# Why the flux from a thin drop must rise towards its rim

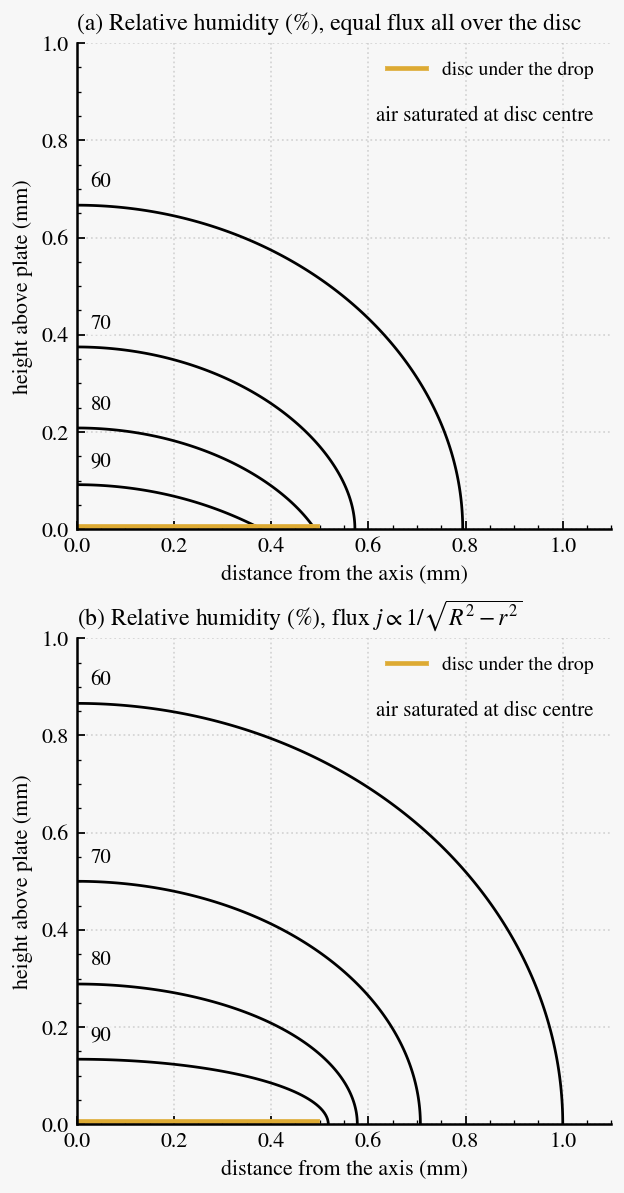

Each panel is a vertical half-section through the steady vapour field above a thin drop, treated as a flat disc of radius $R=0.5$ mm on a dry plate. Vapour moves by diffusion alone, and the distant air is at 40% relative humidity. Only the assumed distribution of flux over the disc differs.

**1. Vapour density becomes a sum over chords.** A point source on the plate adds vapour density proportional to $1/s$ at distance $s$. For a point $P$ on the disc, use polar coordinates centred on $P$. The area element $s\,ds\,d\varphi$ cancels the $1/s$, so every chord through $P$ contributes the plain integral of the flux $j$ along its length.

**2. Equal flux counts chord length.** With $j$ constant, the excess humidity at $P$ is proportional to the mean length of the chords through it, averaged over direction. At the centre every chord has length $2R$. At the rim the lengths are $2R|\cos\varphi|$, with mean $4R/\pi$. The rim therefore has only $2/\pi$ of the central excess:

$$40\%+\frac{2}{\pi}\,(100\%-40\%)\approx 78\%.$$

This value decides which contours in (a) must end on the yellow disc and which can pass outside it. Follow them down to the plate: each one that lands on yellow marks a place where the air touching the disc is below saturation. Liquid water would not leave it so.

**3. The right weight makes every chord equal.** Let $r$ be the distance from the disc's centre. On a chord of half-length $b$, with $u$ measured from its midpoint, $R^2-r^2=b^2-u^2$. For $j\propto1/\sqrt{R^2-r^2}$ the chord's contribution is proportional to

$$\int_{-b}^{b}\frac{du}{\sqrt{b^2-u^2}}=\pi,$$

whatever $b$ is. Short chords near the rim now count as much as diameters, so the humidity is the same at every $P$. In (b) the whole disc is itself the 100% contour, and all the drawn contours have to close around it.

**4. The spacing shows the flux.** In (b), compare the height of the 90 contour above the disc's centre with its gap beyond the rim. The same ten-point fall in humidity is squeezed into a much shorter distance at the edge, where the flux diverges, though its integral stays finite.

**5. The outer contours weigh the total.** With $D$ the diffusivity and $\Delta c$ the excess vapour density at the disc's centre, the total emission is $\pi DR\,\Delta c$ in (a) and $4DR\,\Delta c$ in (b). Far away only this total matters, so a given contour should lie farther out in (b) by a factor approaching $4/\pi\approx1.27$. Divide the two radii at which the 60 contours meet the plate: even this close to the disc, the ratio is already near that limit.